Appendix: Rocking-curve broadening by wafer curvature

A bent wafer presents its lattice planes to an extended parallel beam at a range of angles. This appendix derives that range from the geometry of a circular surface, shows how it enters the rocking curve, and bounds the width of the curve that results.

1. Premises and conventions

(a) The problem is two-dimensional. All rays lie in the diffraction plane, and the wafer surface cuts this plane in a circular arc of radius R.

(b) The incident beam is parallel and monochromatic. Its width, measured perpendicular to the rays in the diffraction plane, is s, and its power is spread uniformly over s.

(c) The diffracting planes keep a fixed angle to the local surface. They therefore turn through the same angle as the surface when one moves along the arc.

(d) Each surface element reflects as a flat crystal would. The reflected fraction P of the incident power depends on the deviation of the local glancing angle from its value α₀ at the reflection maximum, and P is the same function at every element. The detector collects all diffracted rays.

(e) The central ray meets the surface at a point O, which lies on the rotation axis of the scan. The glancing angle between this ray and the tangent at O is α, with 0 < α < π/2. The footprint lies on the wafer, and from O to either edge the surface normal turns by less than α.

Angles are in radians. Widths are full widths, and "half-maximum width" means the full width at half maximum.

2. Local glancing angle on the arc

Put the origin at O, the x axis along the tangent in the forward direction of the beam, and the z axis along the outward normal. Take a convex surface first. The point at which the normal has turned by ψ is

r = (R sin ψ, R cos ψ − R).

The beam direction is (cos α, −sin α). The unit vector perpendicular to it is n = (sin α, cos α), so the ray through r has the transverse coordinate

y = n·r = R [sin α sin ψ + cos α cos ψ − cos α] = R [cos(α − ψ) − cos α].

The tangent at r is (cos ψ, −sin ψ). Its scalar product with the beam direction is cos(α − ψ), so the local glancing angle is θ = α − ψ. Premise (e) gives |ψ| < α and hence θ > 0, which selects one intersection for each ray. The two relations combine to

cos θ = cos α + y/R.   (1)

For a concave surface the centre of curvature lies on the other side. Then r = (R sin ψ, R − R cos ψ), θ = α + ψ, and the same steps give cos θ = cos α − y/R. This is equation (1) with y replaced by −y.

3. Turn of the lattice planes across the beam

The beam covers −s/2 ≤ y ≤ s/2. Let h = s/(2R). The difference between the local glancing angles at the two edges equals the turn of the lattice planes across the footprint:

Δ_arc = arccos(cos α − h) − arccos(cos α + h).   (2)

The interval in y is symmetric, so convex and concave wafers give the same Δ_arc.

Expression (2) is odd in h, so its expansion contains odd powers alone. With c = cos α, the first derivative of −arccos c is (1 − c²)^(−1/2), and the third derivative is (1 + 2c²)(1 − c²)^(−5/2). Therefore

Δ_arc = 2h/sin α + h³(1 + 2 cos²α)/(3 sin⁵α) + O(h⁵).

Inserting h = s/(2R) gives

Δ_arc = [s/(R sin α)] · [1 + s²(1 + 2 cos²α)/(24 R² sin⁴α) + O(h⁴)].   (3)

The leading term is the curvature broadening

Δ = s/(R sin α).   (4)

It is the footprint length s/sin α divided by the radius of curvature.

4. From the turn to the rocking curve

During the scan the wafer rotates by ω about O, so that α = α₀ + ω. Expanding equation (1) to first order in y/R gives

θ = α₀ + ω − y/(R sin α).

Over a scan range with |ω| ≪ 1 and |ω| cot α₀ ≪ 1, sin α may be replaced by sin α₀, because 1/sin(α₀ + ω) = (1/sin α₀)(1 − ω cot α₀ + …). From here on Δ is taken at α = α₀. With u = y/(R sin α₀), the local deviation is

θ − α₀ = ω − u,   −Δ/2 ≤ u ≤ Δ/2.

Equal intervals of y carry equal power, and du is proportional to dy. The reflected fraction of the whole beam is therefore the average

I(ω) = (1/Δ) ∫ P(ω − u) du, taken from u = −Δ/2 to u = Δ/2.   (5)

The curvature thus convolves the flat-wafer curve with a rectangle of full width Δ and unit area. Integrating (5) over ω shows that the area under the curve is unchanged.

If P has a finite second moment, the variances add. Write ω = v + u, where v is distributed as P and u is uniform. The cross term vanishes because the mean of u is zero, and the mean of u² is Δ²/12. Hence

var(I) = var(P) + Δ²/12.   (6)

5. Half-maximum width

Let P be continuous, integrable, even, and strictly decreasing with the size of its argument. Differentiating (5) gives

dI/dω = [P(ω + Δ/2) − P(ω − Δ/2)]/Δ.

For ω > 0 the first argument is larger in size than the second, so I decreases. The curve has its maximum at ω = 0 and one half-maximum point on each side. Let W be the distance between these points.

Compare the value at ω = Δ/2 with half the maximum:

I(Δ/2) = (1/Δ) ∫ P(v) dv from 0 to Δ,
I(0)/2 = (1/Δ) ∫ P(v) dv from 0 to Δ/2.

The first integral exceeds the second because P is positive between Δ/2 and Δ. The half-maximum point therefore lies beyond Δ/2, and

W > Δ = s/(R sin α₀).   (7)

A measured W consequently sets a lower bound on the radius, R > s/(W sin α₀).

The bound is approached when P becomes narrow. Keep the shape of P fixed and let its half-maximum width w₀ shrink relative to Δ. At ω = (1 + η)Δ/2, with any fixed η > 0, the integral in (5) covers arguments of P from ηΔ/2 upwards. Its share of the area under P tends to zero, whereas at ω = 0 the share tends to one. The half-maximum point then lies below (1 + η)Δ/2, so W/Δ → 1. In this limit equation (4) is itself the half-maximum width.

6. Gaussian flat-wafer curve

For P(v) = P₀ exp(−4 ln 2 · v²/w₀²), the integral in (5) is

I(ω) = P₀ [√π w₀/(4 √(ln 2) Δ)] · {erf[√(ln 2)(2ω + Δ)/w₀] − erf[√(ln 2)(2ω − Δ)/w₀]}.   (8)

Setting I(W/2) = I(0)/2 and using that erf is odd gives the equation for W:

erf[√(ln 2)(W + Δ)/w₀] − erf[√(ln 2)(W − Δ)/w₀] = erf[√(ln 2) Δ/w₀].   (9)

With q = √(ln 2) Δ/w₀, the maximum is reduced by the factor

I(0)/P₀ = √π erf(q)/(2q).   (10)

7. Numerical illustration

Consider a model (001) Si wafer bent by a nitride film to R = 50 m. The film enters through R, and its transmission is taken as uniform, which leaves the angular widths unchanged. The beam has width s = 1 mm and wavelength λ = 0.154 nm. The lattice parameter is assumed to be a = 0.54 nm, and the flat-wafer curve is assumed to be Gaussian with w₀ = 25 µrad. The numbers below are therefore those of the model.

The 004 planes are parallel to the surface and have spacing a/4. Bragg's law, with refraction left out, gives

sin α₀ = 2λ/a = 0.5704, so α₀ = 34.78°.

The footprint length is s/sin α₀ = 1.75 mm. Equation (4) then gives

Δ = 35.1 µrad.

The relative correction in equation (3) is 3.7 × 10⁻¹⁰. At the half-maximum points, replacing sin α by sin α₀ changes Δ by a relative amount of 2.7 × 10⁻⁵.

Solving equation (9) gives a half-maximum width W = 37.7 µrad, which exceeds Δ as equation (7) requires. By equation (10), the maximum falls to 0.684 of its flat-wafer value.

The curvature broadening equals the assumed flat-wafer width when s = w₀ R sin α₀ = 0.713 mm. A narrower beam makes Δ smaller than w₀ in this model.

Solving equation (9) for a range of beam widths s gives the plotted half-maximum width W, shown with Δ from equation (4) and with w₀; the fixed values are R = 50 m, w₀ = 25 µrad and α₀ = 34.78°. For narrow beams W stays close to w₀, and for wide beams it approaches Δ from above.

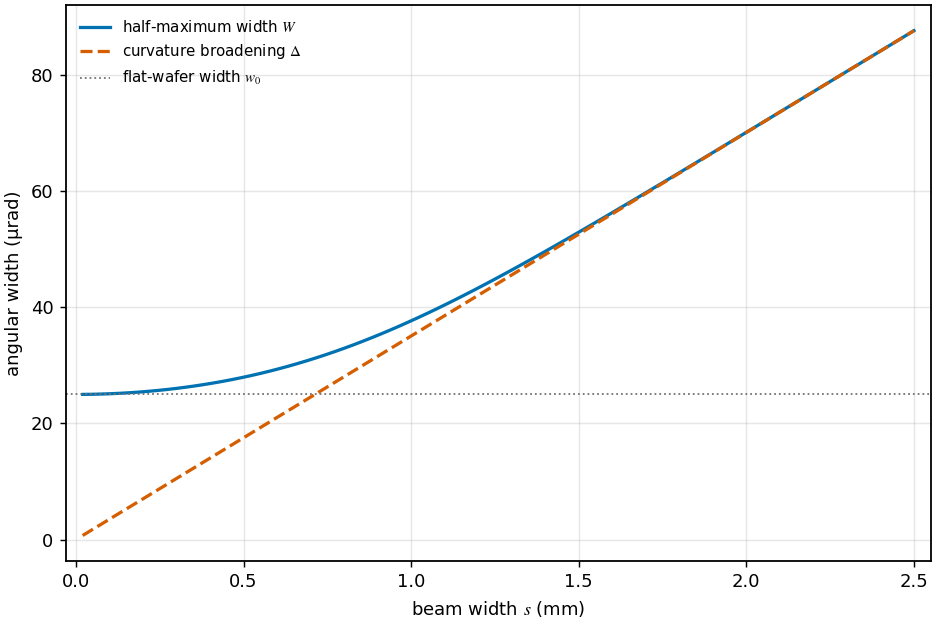

